What does backward tunnelling do to the matrix product solution of the open TASEP at α = 1/2?

I am modelling a chain of L Coulomb-blockaded islands as an open totally asymmetric simple exclusion process (TASEP). Each island holds 0 or 1 extra electron. An electron hops to an empty right-hand neighbour at rate 1, enters island 1 at rate α if that is empty, and leaves island L at rate β. The stationary weight of a configuration is a product of matrices, D for each occupied island and E for each empty one, taken between vectors ⟨W| and |V⟩ with

DE = D + E,   ⟨W|E = ⟨W|/α,   D|V⟩ = |V⟩/β.

With ⟨W|V⟩ = 1 the sum of all weights is

Z_L = ⟨W|(D + E)^L|V⟩ = Σ_(p=1..L) p (2L−1−p)!/[L! (L−p)!] × (β^(−p−1) − α^(−p−1))/(1/β − 1/α),

where the last fraction is read as its limit if α = β. The current is J = Z_(L−1)/Z_L. For α = β = 1, Z_L is the Catalan number binom(2L+2, L+1)/(L+2), and J = (L+2)/[2(2L+1)].

My array has β = 1 and sits on the critical line α = 1/2 between the low-density and maximal-current phases. At nonzero temperature, electrons can also tunnel backwards. Where does the derivation use one-way hopping, what is the first correction without it, and how large is that correction for such an array?

Answer

One-way hopping fixes the form of your three algebraic relations. Reverse hops add one term to each, and to first order their effect on Z_L and the current can be moved into an overall factor and the two boundary vectors.

Let an electron hop to an empty left-hand neighbour at rate q. Let it return from island 1 to the source at rate γ = rα, and enter an empty island L from the drain at rate δ = sβ. Thus q, r and s are the ratios of backward to forward rate at the interior, entry and exit junctions, and the interior forward rate is the unit of rate. I keep the other premises: Markov dynamics, occupations 0 or 1, identical interior junctions, and rates independent of the charges on the other islands. "First order" means first order in q, r and s at fixed L.

1. Where the assumption enters

Consider the master equation for the weight of one configuration. An interior junction with an electron on its left and a vacancy on its right contributes gain minus loss, which replaces the factor DE in the product by qED − DE. In the opposite arrangement, ED is replaced by DE − qED. Two equal neighbours contribute nothing. At the ends, an occupied first island gives ⟨W|(αE − γD), an occupied last island gives −(βD − δE)|V⟩, and empty end islands give the opposite signs.

Now impose

DE − qED = D + E,
⟨W|(αE − γD) = ⟨W|,
(βD − δE)|V⟩ = |V⟩.     (1)

Let h_i be the weight of the configuration with island i deleted, taken with a plus sign if that island is occupied and a minus sign if it is empty. By (1), the junction between i and i+1 contributes h_(i+1) − h_i in all four of its states. The entry contributes h_1 and the exit −h_L. The sum telescopes to zero, so the weights are stationary.

The net current through an interior junction is found by inserting DE − qED in place of two neighbouring factors D + E and dividing by Z_L. By (1) this shortens the product by one factor, as does the corresponding insertion at either end. Hence

J = Z_(L−1)/Z_L

still holds, whatever the normalisation of ⟨W|V⟩. Your relations are (1) with q = γ = δ = 0. The assumption therefore enters the evaluation of Z_L, while the product form and the current formula survive without it.

2. The bulk relation to first order

Write

D = (1 + d)/(1 − q),   E = (1 + u)/(1 − q).

Substitution turns (1) into

du − q ud = 1 − q,
⟨W|(u − rd) = [(1 − q)/α − 1 + r] ⟨W|,
(d − su)|V⟩ = [(1 − q)/β − 1 + s] |V⟩.     (2)

Take an orthonormal basis |n⟩ with n = 0, 1, 2, …, and the shift operator S with S|n⟩ = |n−1⟩ and S|0⟩ = 0. It obeys SS† = 1 and S†S = 1 − |0⟩⟨0|. At q = 0 the choice d = S, u = S† solves the first line of (2). For small q take

d = S + q|1⟩⟨0|,   u = S† − q|1⟩⟨0|.

Multiplying out gives

du = 1 − q|0⟩⟨0|,
ud = 1 − |0⟩⟨0| + q(|2⟩⟨0| − |1⟩⟨1|),

and therefore

du − q ud = 1 − q + q²(|1⟩⟨1| − |2⟩⟨0|).

The bulk relation holds to first order. The two added terms cancel in d + u, so

D + E = X/(1 − q),   X = 2 + S + S†,

with X independent of all three reverse rates. Defining Y_L = ⟨W|X^L|V⟩, we have

J = (1 − q) Y_(L−1)/Y_L.     (3)

If the boundary relations also hold to first order, the weights satisfy the master equation up to a second-order remainder. The process has finitely many states and is irreducible even without reverse hops, so its stationary state is unique and depends smoothly on the rates. The normalised weights, and the current (3), are then correct to first order.

3. The boundary vectors at α = 1/2, β = 1

Put w_n = ⟨W|n⟩ and w_0 = 1. The bracket in the second line of (2) is 1 − 2q + r. Dropping products of small rates, the components of that line read

(1 − q) w_1 = 1 − 2q + r,
w_(n+1) − r w_(n−1) = (1 − 2q + r) w_n   for n ≥ 1.

At zeroth order every w_n equals 1. At first order w_1 = 1 + r − q and w_(n+1) − w_n = 2(r − q), so

w_n = 1 + (r − q)(2n − 1)   for n ≥ 1.     (4)

Put v_n = ⟨n|V⟩ and v_0 = 1. The bracket in the third line of (2) is s − q. The n = 0 component gives v_1 = s − q. The n = 1 component gives v_2 + q − s = 0 to first order. The remaining components make v_3, v_4, … of second or higher order. Thus

|V⟩ = |0⟩ + (s − q)(|1⟩ + |2⟩).     (5)

Each factor X changes n by at most one, so Y_L is a finite sum. If r = s = q, both vectors keep their one-way form, and the whole first-order correction to the current is the factor 1 − q in (3).

4. The sums

Let b_k = binom(2L, L+k), which vanishes for |k| > L. On a line of sites n unbounded in both directions, X^L would move a state by k sites with amplitude b_k, because (2 + x + 1/x)^L = (1 + x)^(2L)/x^L. On the half-line the amplitude must vanish at n = −1. Subtracting an image source at n = −2 achieves this:

⟨n|X^L|0⟩ = b_n − b_(n+2).

At zeroth order the sum over n telescopes, and Y_L equals

z_L = b_0 + b_1 = binom(2L+1, L).

This is the value of your sum for Z_L at α = 1/2, β = 1. The one-way current is

J₀ = z_(L−1)/z_L = (L+1)/[2(2L+1)] = (1/4)[1 + 1/(2L+1)].     (6)

The correction (4) to the left vector contributes r − q times

Σ_(n≥1) (2n − 1)(b_n − b_(n+2)) = b_1 + 3b_2 + 4(b_3 + b_4 + …).

The binomial theorem gives b_0 + 2(b_1 + b_2 + …) = 4^L, and Pascal's rule gives z_(L+1) = 3b_0 + 4b_1 + b_2. The sum is therefore 2·4^L − z_(L+1) + z_L.

For the right vector, X|0⟩ = 2|0⟩ + |1⟩ and X²|0⟩ = 5|0⟩ + 4|1⟩ + |2⟩, so that

|1⟩ + |2⟩ = (X² − 3X + 1)|0⟩.

The correction (5) thus contributes s − q times z_(L+2) − 3z_(L+1) + z_L.

Dividing by z_L and using z_(L+1)/z_L = 4 − 2/(L+2), we obtain

Y_L = z_L [1 + (r − q) F_L + (s − q) G_L],

F_L = 2·4^L/z_L − 3 + 2/(L+2),
G_L = 5 + 2/(L+2) − 12/(L+3).

5. The corrected current

The ratio in (3) involves the differences A_L = F_L − F_(L−1) and B_L = G_L − G_(L−1). By (6), the quantity 4^L/z_L exceeds its value at L − 1 by the fraction 1/[2(L+1)] of itself. The result, to first order, is

J = J₀ [1 − (1 − A_L − B_L) q − A_L r − B_L s],     (7)

A_L = [4^L/binom(2L+1, L) − 2/(L+2)]/(L+1),
B_L = (10L + 6)/[(L+1)(L+2)(L+3)].

The three coefficients add up to 1. They are the shares of the interior, entry and exit junctions in the loss of current when all junctions have the same reverse ratio.

Two small chains provide checks. A single island has J = (αβ − γδ)/(α + β + γ + δ), which expands to (1/3)(1 − r/3 − 2s/3). Equation (7) agrees: A_1 = 1/3, B_1 = 2/3, and q drops out, as it must without an interior junction. For two islands with r = s = 0, the relations (1) give Z_1 = 3 and Z_2 = 10 + 2q. The relative change of J is −q/5, and indeed 1 − A_2 − B_2 = 1/5.

The shares for several lengths are:

L = 2:  interior 0.2000,  entry 0.3667,  exit 0.4333
L = 4:  interior 0.4413,  entry 0.3397,  exit 0.2190
L = 10:  interior 0.6831,  entry 0.2551,  exit 0.0618
L = 30:  interior 0.8329,  entry 0.1578,  exit 0.0093
L = 100:  interior 0.9110,  entry 0.0881,  exit 0.0009

Stirling's formula gives z_L ≈ 2·4^L/√(πL) for large L, so

F_L ≈ √(πL),   A_L ≈ √π/(2√L),   B_L ≈ 10/L².

The slow decay of the entry share comes from the critical line. Without reverse hops, (2) gives w_n = (1/α − 1)^n, a geometric sequence whose ratio is 1 at α = 1/2. A mismatch between r and q changes that ratio to 1 + 2(r − q), which produces the term linear in n in (4). The binomial b_n has a width of order √L, and so F_L grows as √L. In a long array, the entry term in Y_L is a small correction when |r − q|√(πL) ≪ 1.

6. Size of the correction in a Coulomb-blockade array

Take metallic islands with incoherent sequential tunnelling through junctions of resistance R ≫ h/e², where e is the elementary charge and h is Planck's constant. The blockade is taken to forbid all charge states other than 0 and 1. For a hop that releases the energy Δ at temperature T, the golden-rule rate of orthodox Coulomb-blockade theory is

Γ(Δ) = Δ/{e²R [1 − exp(−Δ/k_B T)]},

with k_B the Boltzmann constant. It follows that Γ(−Δ)/Γ(Δ) = exp(−Δ/k_B T). Each reverse ratio is thus set by the energy drop at its junction, and the resistance can be chosen separately to set the forward rate.

For a model array, assume Δ = 1 meV and R = 10⁶ Ω (that is, 39 h/e²) at every interior junction, and take L = 10 and T = 3 K. Then

q = 0.0209,   Γ = 6.37 × 10⁹ s⁻¹,   J₀ = 0.2619.

The one-way solution with these forward rates predicts the electric current eΓJ₀ = 267.5 pA. The reverse hops lower it by an amount that depends on the end junctions.

Equal drops. Let every junction have the drop Δ, with resistance 2R at the entry and R at the exit. Then α = 1/2, β = 1 and r = s = q. Equation (7) gives

J = (1 − q) J₀

at every length. The current falls by 2.09 per cent, to 261.9 pA.

By (6), the one-way current lies 4.76 per cent above its long-chain limit 1/4. The correction removes the fraction qJ₀/(J₀ − 1/4) = 2q(L+1) of this finite-size excess, here 46 per cent. The first-order current drops below 1/4 once L exceeds 1/(2q) − 1 = 22.9.

Doubled drops at the ends. Let the two end junctions have the drop 2Δ, with resistances 4R/(1 + q) at the entry and 2R/(1 + q) at the exit, so that α and β are unchanged. Now r = s = q² are of second order, and (7) becomes

J = J₀ [1 − (1 − A_L − B_L) q].

The current falls by 1.43 per cent, to 263.7 pA.

As a check at these rates, one can solve the full master equation numerically for four islands. With equal drops the loss is 2.09 per cent, against 2.09 per cent from (7). With doubled end drops it is 0.948 per cent, against 0.922 per cent. In both cases the relative losses differ by less than q².

Equation (7) gives the first-order current for both choices of end junctions, plotted here against L at q = 0.0209 beside the one-way current J₀, with α = 1/2, β = 1 and L treated as continuous. While J₀ approaches 1/4 from above, both corrected currents fall below that value, the one for equal drops at L = 22.9. Doubled end drops give the smaller loss, but their advantage shrinks as the chain grows and the interior junctions take over most of the correction.

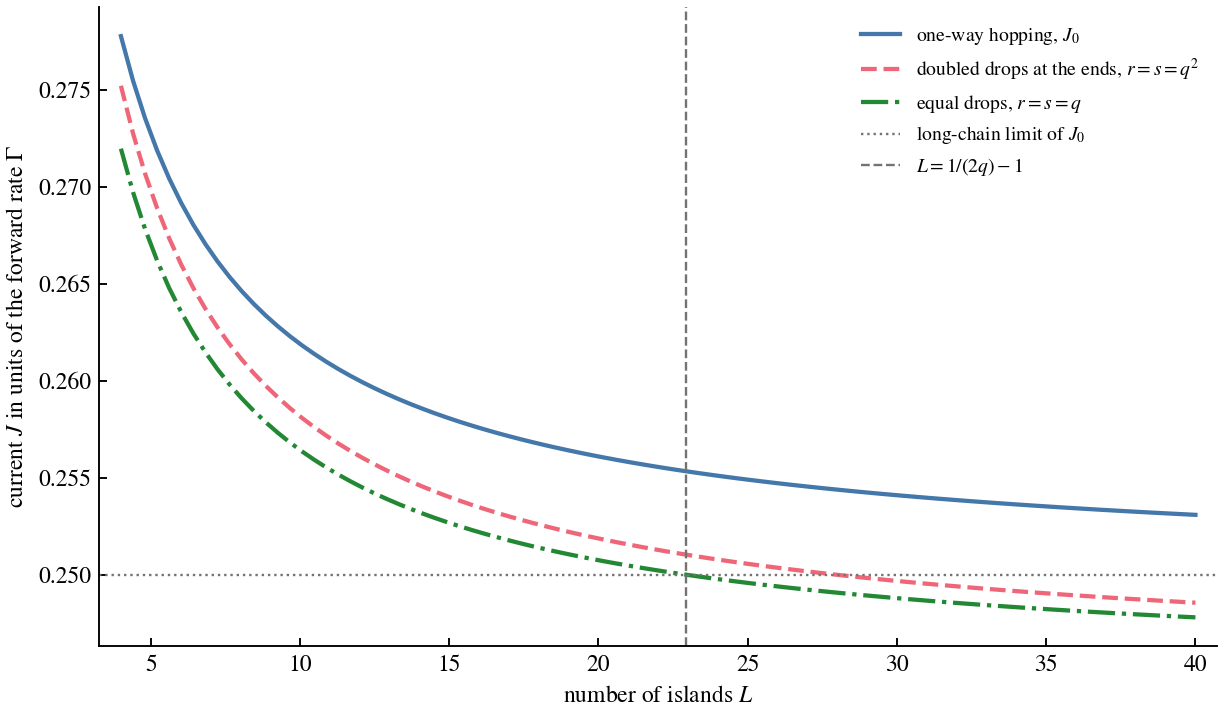

These losses are measured against the one-way solution at the same forward rate Γ, which itself depends on temperature: Γ = Δ/[e²R(1 − q)]. With equal drops, the thermal increase of Γ cancels the factor 1 − q from the reverse hops. The electric current is then

I = eΓJ = [Δ/(eR)] (L+1)/[2(2L+1)],

with no temperature dependence at first order in q.